## How does acetaldehyde outgassing respond to a change in film, source or substrate?

I am modelling a low-activation acetal resist that releases acetaldehyde while it is being exposed. The product forms at a constant, uniform rate $g$ per unit volume, diffuses with constant $D$ through a film of thickness $H$, and leaves into vacuum at the top. The base is sealed, and the film holds no acetaldehyde at $t=0$.

My film is 100 nm thick. I assume $D=$ 10⁻¹² cm² s⁻¹ and $g=$ 10¹⁸ cm⁻³ s⁻¹. I read the top-surface flux at 4 s and 100 s. What happens to each reading, and to the final flux, if I make one of these changes and hold everything else fixed?

1. Double the thickness $H$.
2. Double the diffusivity $D$.
3. Double the generation rate $g$.
4. Replace the sealed base by a perfect sink.

## Answer

Two limits give a first estimate of each change. At early times the surface drains a layer whose depth scales as $\sqrt{Dt}$, so the flux depends on $D$ but not on $H$. At late times the film stores no more product, so everything generated must leave, and the flux depends on $H$ but not on $D$:

$$J_{\text{early}}=2g\sqrt{\frac{Dt}{\pi}},\qquad J_\infty=gH,\qquad \tau=\frac{4H^2}{\pi^2D}.$$

Here $\tau$ is the slowest relaxation time. All three expressions are derived below.

### Prediction by reasoning

The two limiting fluxes are equal at

$$t_c=\frac{\pi H^2}{4D}.$$

For your film $t_c=$ 78.5 s. As an estimate, use the square-root law before $t_c$ and the plateau after it. Your first reading then falls before the crossover and your second after it.

**Double $H$.** The early flux stays the same, the plateau doubles, and $t_c$ grows fourfold to 314 s. The second reading now falls before the crossover. Its estimated ratio to the original reading is therefore $2\sqrt{Dt/\pi}/H=$ 1.13, an increase well short of doubling.

**Double $D$.** The early flux rises by $\sqrt2$. The plateau is unchanged, and $t_c$ halves. The second reading is past the crossover in both films, so its estimated ratio is 1.

**Double $g$.** The diffusion equation is linear and the film starts empty, so the flux doubles at every time. The time scales do not move.

**Open the base.** The film is now symmetric about its midplane, where the flux must vanish. The upper half therefore behaves as a sealed film of thickness $H/2$. The early top flux is unchanged, the top plateau halves, and both time scales fall to a quarter. The estimated ratio at the second reading is 1/2.

### The full time dependence

Measure $z$ upward from the base. The concentration obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}+g,\qquad \left.\frac{\partial c}{\partial z}\right|_{z=0}=0,\qquad c(H,t)=0,\qquad c(z,0)=0.$$

The steady solution is $c_s=g(H^2-z^2)/(2D)$. The difference from it decays in modes that satisfy both boundary conditions:

$$c=c_s-\sum_{n=0}^{\infty}a_n\cos(k_nz)\,e^{-Dk_n^2t},\qquad k_n=\frac{(2n+1)\pi}{2H}.$$

The empty initial film fixes the coefficients:

$$a_n=\frac{2}{H}\int_0^H c_s\cos(k_nz)\,dz=\frac{2g(-1)^n}{DHk_n^3}.$$

The outward flux $J=-D\,\partial c/\partial z$ at $z=H$ is then

$$J(t)=gH\,\Phi(t/\tau),\qquad \Phi(x)=1-\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2x}}{(2n+1)^2}.$$

The $n=0$ mode decays most slowly, with $1/(Dk_0^2)=\tau$. As $t\to\infty$ every exponential vanishes and $J\to gH$.

For the early limit, differentiate:

$$\frac{dJ}{dt}=\frac{2gD}{H}\sum_{n=0}^{\infty}e^{-(2n+1)^2t/\tau}.$$

The odd numbers $2n+1$ are midpoints of intervals of width 2. As $t\to0$ the sum therefore approaches half the integral of $e^{-u^2t/\tau}$ over $u>0$, which is $\tfrac14\sqrt{\pi\tau/t}$. Inserting $\tau$ gives $dJ/dt\to g\sqrt{D/(\pi t)}$. Since $\sum(2n+1)^{-2}=\pi^2/8$, the flux starts from $J(0)=0$, and integration gives $J_{\text{early}}=2g\sqrt{Dt/\pi}$.

### Prediction by calculation

For the unchanged film, $\tau=$ 40.5 s. The flux is 2.26 × 10¹² cm⁻² s⁻¹ at the first reading and 9.31 × 10¹² cm⁻² s⁻¹ at the second. The plateau is 1.00 × 10¹³ cm⁻² s⁻¹.

The changed films follow from the same function:

- double $H$: $J=2gH\,\Phi(t/4\tau)$
- double $D$: $J=gH\,\Phi(2t/\tau)$
- double $g$: $J=2gH\,\Phi(t/\tau)$
- open base: $J=\tfrac12gH\,\Phi(4t/\tau)$ through the top

Each entry below is the changed value divided by the original one.

| Change | Flux at 4 s | Flux at 100 s | Final flux | $\tau$ |
|---|---:|---:|---:|---:|
| Double $H$ | 1 | 1.21 | 2 | 4 |
| Double $D$ | 1.41 | 1.07 | 1 | 1/2 |
| Double $g$ | 2 | 2 | 2 | 1 |
| Open base | 1.00 | 0.537 | 1/2 | 1/4 |

The first column reproduces the square-root predictions. In the second, the ratios for changes 1, 2 and 4 lie above their estimates because the original film has reached only 93.1 % of its plateau. The estimate put it at the full plateau and so made the denominator too large.

The plot below shows the top-surface flux against time for your original film ($H=$ 100 nm, $D=$ 10⁻¹² cm² s⁻¹, $g=$ 10¹⁸ cm⁻³ s⁻¹) and for each change made alone. At the first reading the curves for the original film, double $H$ and the open base coincide, and they separate later as each approaches its own plateau. Doubling $D$ raises the flux only on the way to the original plateau, whereas doubling $H$ and doubling $g$ lead to the same higher plateau at different times.

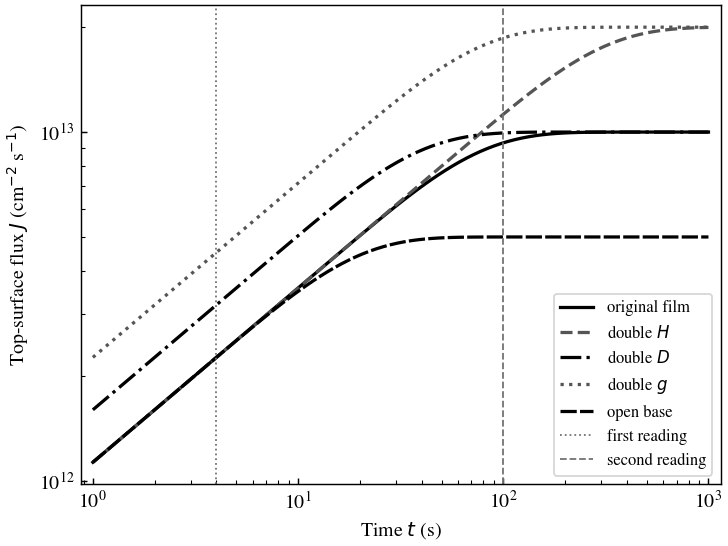

### Where the extra flux comes from when $D$ doubles

A higher $D$ raises the transient flux without producing more acetaldehyde. The balance is in the amount stored per unit area at steady state:

$$N_s=\int_0^H c_s\,dz=\frac{gH^3}{3D}.$$

For your film this is 3.33 × 10¹⁴ cm⁻². Doubling $D$ halves it. With generation unchanged, the faster film must therefore release an extra $gH^3/(6D)=$ 1.67 × 10¹⁴ cm⁻² over the whole approach to steady state. Faster diffusion brings the release forward and leaves less in the film, while the final flux remains $gH$.